Eliminating an oscillator: the retarded action

Problem

A harmonic oscillator of mass M and frequency ω > 0 is driven by a force f(τ) in imaginary time. Eliminate the oscillator by two independent methods. Apply the result to Fröhlich and to Holstein coupling, and state what each method assumes.

1. Conventions and the result to be shown

Let β = 1/(k_B T) and b = βħ. Imaginary times τ and s lie between 0 and b, and time integrals without limits run over this interval. A prime denotes the derivative with respect to the time argument. The force is real, bounded and piecewise continuous. The Hamiltonian is

H(τ) = H₀ − f(τ)q,   H₀ = p²/(2M) + Mω²q²/2.

Define the evolution operator by ħU′ = −H(τ)U with U(0) = 1, and the partition function by Z[f] = Tr U(b). The effective action is defined by

Z[f]/Z[0] = exp(−S_eff/ħ).   (1)

Both routes have to arrive at

S_eff = −(1/2) ∫∫ f(τ) G(τ − s) f(s) dτ ds,   (2)

G(u) = cosh[ω(|u| − b/2)] / [2Mω sinh(ωb/2)],   |u| ≤ b.   (3)

This action is called retarded because it couples the force at one time to the force at another.

2. Route A: shifting the path in the functional integral

Step A1. The Trotter product formula turns the trace into an integral over closed paths, q(b) = q(0):

Z[f] = ∮ Dq exp(−S[q]/ħ),   S[q] = ∫ [Mq′²/2 + Mω²q²/2 − fq] dτ.

The measure Dq is the limit of a product of ordinary differentials, one for each time slice, times a constant that does not depend on f.

Step A2. A path q_c makes S stationary among closed paths if

Lq_c = f,   L = M(−d²/dτ² + ω²),   (4)

with q_c and q_c′ taking the same values at 0 and b. On periodic functions L has the eigenfunctions exp(2πinτ/b), n an integer, and the eigenvalues M[(2πn/b)² + ω²]. These are all positive, so (4) has one solution,

q_c(τ) = ∫ G(τ − s) f(s) ds,

where G has period b and satisfies LG = δ, with the delta function repeated periodically.

Step A3. For 0 < u < b the delta function vanishes, so

G(u) = c₁ cosh[ω(u − b/2)] + c₂ sinh[ω(u − b/2)].

G is continuous at u = 0, and by periodicity the point just below 0 is the point just below b. Hence G(0⁺) = G(b⁻), which gives c₂ = 0. Integrating LG = δ across u = 0 gives

M[G′(b⁻) − G′(0⁺)] = 2Mωc₁ sinh(ωb/2) = 1.

This fixes c₁. For −b < u < 0, periodicity gives G(u) = G(u + b) = c₁ cosh[ω(|u| − b/2)]. The two ranges together are (3).

Step A4. Write q = q_c + y, where y is any closed path. Expanding the action and integrating the cross term by parts gives

S[q_c + y] = S[q_c] + ∫ y(Lq_c − f) dτ + ∫ [My′²/2 + Mω²y²/2] dτ.

The boundary term Mq_c′y cancels between the two ends, because both factors are periodic. The term linear in y vanishes by (4). The last term is the action of the undriven oscillator.

Step A5. In each time slice the shift from q to y is a translation, with Jacobian 1. The integral over y is therefore Z[0], and

Z[f] = exp(−S[q_c]/ħ) Z[0].

Comparison with (1) shows that S_eff = S[q_c].

Step A6. Multiply (4) by q_c and integrate by parts:

∫ [Mq_c′² + Mω²q_c²] dτ = ∫ f q_c dτ.

The quadratic part of S[q_c] is thus half of ∫ f q_c dτ, and

S_eff = (1/2 − 1) ∫ f q_c dτ = −(1/2) ∫∫ f(τ) G(τ − s) f(s) dτ ds.

This is (2). Since ∫ f q_c dτ equals an integral of squares, it also follows that S_eff ≤ 0 for every real force.

3. Route B: operator ordering and the thermal trace

Step B1. Introduce ladder operators with [a, a†] = 1:

q = ℓ(a + a†),   ℓ² = ħ/(2Mω),   H₀ = ħω(a†a + 1/2).

Put U(τ) = exp(−H₀τ/ħ) W(τ). Because a lowers the energy by ħω and a† raises it by ħω,

exp(H₀τ/ħ) q exp(−H₀τ/ħ) = ℓ[a exp(−ωτ) + a† exp(ωτ)].

The equation for U becomes

W′ = (ℓ/ħ) f(τ) [a exp(−ωτ) + a† exp(ωτ)] W,   W(0) = 1.   (5)

Then Z[f]/Z[0] = ⟨W(b)⟩, where the brackets denote the thermal average with H₀.

Step B2. Try the normally ordered form

W = exp(C) exp(Aa†) exp(Ba),

with numbers A(τ), B(τ), C(τ) that vanish at τ = 0. The commutation relation gives exp(Aa†) a = (a − A) exp(Aa†). Differentiating W and moving a to the left with this identity yields

W′ = [C′ − AB′ + A′a† + B′a] W.

This agrees with (5) if

A′ = (ℓ/ħ) f exp(ωτ),   B′ = (ℓ/ħ) f exp(−ωτ),   C′ = AB′.

Step B3. Integrate to τ = b. The first two equations give

A = (ℓ/ħ) ∫ f(s) exp(ωs) ds,   B = (ℓ/ħ) ∫ f(τ) exp(−ωτ) dτ.

The third gives C as (ℓ/ħ)² times the integral of f(τ)f(s) exp[−ω(τ − s)] over the triangle s < τ. With |τ − s| in the exponent the integrand is symmetric, so the triangle is half of the square:

C = [ℓ²/(2ħ²)] ∫∫ f(τ) f(s) exp(−ω|τ − s|) dτ ds.   (6)

Symmetrising the product AB in τ and s gives

AB = (ℓ²/ħ²) ∫∫ f(τ) f(s) cosh[ω(τ − s)] dτ ds.   (7)

Step B4. The number state |n⟩ has probability (1 − z)zⁿ, with z = exp(−ωb). The mean occupation is N = z/(1 − z). In a diagonal matrix element, terms with unequal powers of a† and a vanish, and ⟨n|(a†)^ν a^ν|n⟩ = n!/(n − ν)! for ν ≤ n. Differentiating the geometric series ν times gives

⟨(a†)^ν a^ν⟩ = (1 − z) z^ν (d/dz)^ν [1/(1 − z)] = ν! N^ν.

Therefore

⟨exp(Aa†) exp(Ba)⟩ = Σ_ν (AB)^ν ν! N^ν/(ν!)² = exp(NAB).   (8)

The sums over n and ν may be interchanged, because the sum of the absolute values is the finite number exp(N|AB|).

Step B5. By (8), ln(Z[f]/Z[0]) = C + NAB. Insert (6) and (7), use ℓ²/ħ = 1/(2Mω), and compare with (1):

S_eff = −[1/(4Mω)] ∫∫ f(τ) D(τ − s) f(s) dτ ds,

D(u) = exp(−ω|u|) + 2N cosh(ωu) = (N + 1) exp(−ω|u|) + N exp(ω|u|).   (9)

The definition of N gives

N + 1 = exp(ωb/2)/[2 sinh(ωb/2)],   N = exp(−ωb/2)/[2 sinh(ωb/2)].

Hence D(u) = cosh[ω(|u| − b/2)]/sinh(ωb/2) = 2MωG(u), and (2) and (3) follow again.

The time separation u runs over one period b in the plot of the kernel D(u), drawn for βħω = 2, 4 and 8. Each curve is symmetric about its minimum at u = b/2, and this minimum deepens as the temperature falls at fixed ω. At the lowest temperature D(u) follows exp(−ωu), shown for comparison, until near the middle of the period, where the thermal term N exp(ωu) of (9) takes over.

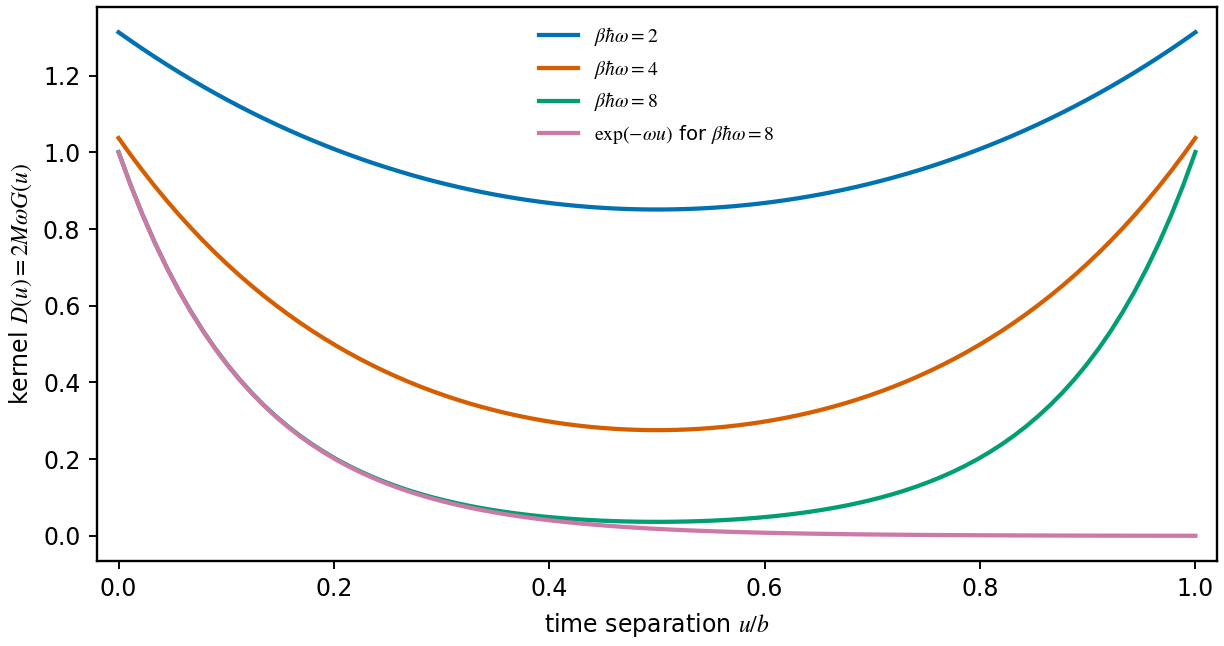

Check. Integrating (3) over one period gives 1/(Mω²). A constant force therefore has S_eff/b = −f²/(2Mω²), which is the shift of every energy level found by completing the square in H.

4. Fröhlich coupling

Write the trace over an electron as a sum over its paths. If the coupling depends on the electron's position and is linear in the oscillator coordinates, each path supplies an ordinary function f(τ) for each oscillator. The traces over independent oscillators multiply, so their actions (2) add.

Take an electron of band mass m in a volume Ω, coupled to modes of wave vector k and common frequency ω by

H_int = Σ_k V_k [a_k exp(ik·x) + a_k† exp(−ik·x)],

V_k² = (ħω)² 4παr₀/(Ωk²),   r₀ = [ħ/(2mω)]^(1/2).

Here V_k is real and positive, and the second line defines the dimensionless coupling α. For each pair k, −k introduce the independent lowering operators

γ = (a_k + a_(−k))/√2,   η = i(a_k − a_(−k))/√2.

The pair contributes √2 V_k [(γ + γ†) cos(k·x) + (η + η†) sin(k·x)] to H_int. These are two real oscillators with the forces −√2 V_k cos(k·x)/ℓ and −√2 V_k sin(k·x)/ℓ.

Insert both forces in (2), with G = ℓ²D/ħ. The cosine and sine products combine into cos(k·r), where r = x(τ) − x(s). Twice the sum over pairs is the sum over all k, so

S_eff = −[1/(2ħ)] ∫∫ D(τ − s) Σ_k V_k² cos(k·r) dτ ds.

For Ω → ∞ replace the sum by Ω ∫ d³k/(2π)³ over all wave vectors. The angular integration leaves

Σ_k V_k² cos(k·r) = (ħω)² αr₀ (2/π) ∫₀^∞ [sin(k|r|)/(k|r|)] dk = (ħω)² αr₀/|r|.

Adding the kinetic term gives the electron's action,

S = (m/2) ∫ x′² dτ − (αħω²r₀/2) ∫∫ D(τ − s)/|x(τ) − x(s)| dτ ds.

As T → 0 at fixed u, N → 0 and (9) gives D(u) → exp(−ω|u|). In units ħ = m = ω = 1 one has r₀ = 1/√2, and on the infinite time axis

S = (1/2) ∫ x′² dτ − [α/2^(3/2)] ∫∫ exp(−|τ − s|)/|x(τ) − x(s)| dτ ds.   (10)

Check of the coefficient. On free paths each component of r is Gaussian with variance |u|, so the mean of 1/|r| is [2/(π|u|)]^(1/2). The mean of the second term of (10) per unit time is

−[α/2^(3/2)] · 2 ∫₀^∞ exp(−u) [2/(πu)]^(1/2) du = −α.

Second-order perturbation theory for an electron at rest gives the same energy:

−Σ_k V_k²/(1 + k²/2) = −(√2 α/π) ∫₀^∞ dk/(1 + k²/2) = −α.

By Jensen's inequality, ⟨exp(−X)⟩ ≥ exp(−⟨X⟩), the free-path average is also a variational bound: the coupling lowers the ground-state energy by at least αħω.

5. Holstein coupling in a model gate oxide

Let one electron hop between two equivalent trap sites j = 1, 2, each with its own oscillator of frequency ω. With P_j the projector on site j and g a dimensionless coupling,

H_int = −għω Σ_j P_j (a_j + a_j†).

A path is a piecewise constant site label j(τ). The force on an oscillator is għω/ℓ while its site is occupied and zero otherwise. Equation (2) gives

S_eff = −(g²ħω²/2) ∫∫ D(τ − s) δ[j(τ), j(s)] dτ ds,   (11)

where δ[j(τ), j(s)] is 1 for equal sites and 0 for different sites.

The integral of D over one period is 2/ω. An electron that stays on one site thus has S_eff = −bE_p, with the binding energy E_p = g²ħω.

Now let the electron sit on site 2 for 0 < τ < t and on site 1 for t < τ < b. Two rectangles of equal weight drop out of (11), and the action rises by

ΔS = g²ħω² ∫₀^t dτ ∫_t^b ds D(s − τ) = 2g²ħ [D(0) − D(t)].

At t = b/2 this is ΔS = 2g²ħ tanh(βħω/4). Apart from the hopping amplitudes, the path has the weight exp(−ΔS/ħ) relative to the path without hops.

Take the assumed model parameters ħω = 60 meV and g = 1.2, at T = 300 K. For this model βħω = 2.32, N = 0.109 and E_p = 86.4 meV. At t = b/2 the action rises by ΔS/ħ = 1.51, and the relative weight is 0.2219.

The same weight follows from the definition of Z[f], without the kernel. With H₁ = H₀ − għω(a + a†), it equals

[Tr(exp(−βH₁/2) exp(−βH₀/2))]² / [Tr exp(−βH₁) · Tr exp(−βH₀)].

Evaluating these traces with matrices in the lowest twenty number states gives 0.2219.

6. What each route assumes

Both routes assume a harmonic oscillator with M > 0 and ω > 0, a coupling linear in q, and a force that is a prescribed real, bounded, piecewise continuous function. Both take the full trace over the oscillator at a temperature T > 0, and T = 0 is reached as a limit. Neither truncates an expansion in f, so (2) holds for any strength of the force.

Route A assumes the path-integral representation of the trace and a measure that is unchanged by translations. It needs the action to be quadratic, so that the integral over y is independent of f, and it needs L to be positive, so that G exists and the Gaussian integral converges. Temperature enters through the period b of the paths. The route uses neither the energy levels nor the value of Z[0].

Route B assumes the relation [a, a†] = 1, the equally spaced spectrum of H₀, Boltzmann weights for the number states, and uniqueness of the solution of (5). It needs the commutator to be a number, so that three functions A, B, C suffice to solve (5). Temperature enters through the occupation N. The route uses no path measure and imposes no boundary condition on the kernel: the property D(b − u) = D(u) for 0 ≤ u ≤ b follows from (9) and N + 1 = N exp(ωb).

The applications add the premises of independent oscillators and of a coupling diagonal in the electron's position. Equation (10) further assumes a parabolic band, a single mode frequency, V_k² proportional to 1/k² at all wave vectors, infinite volume and T → 0. Equation (11) assumes one electron and one identical local oscillator on each site.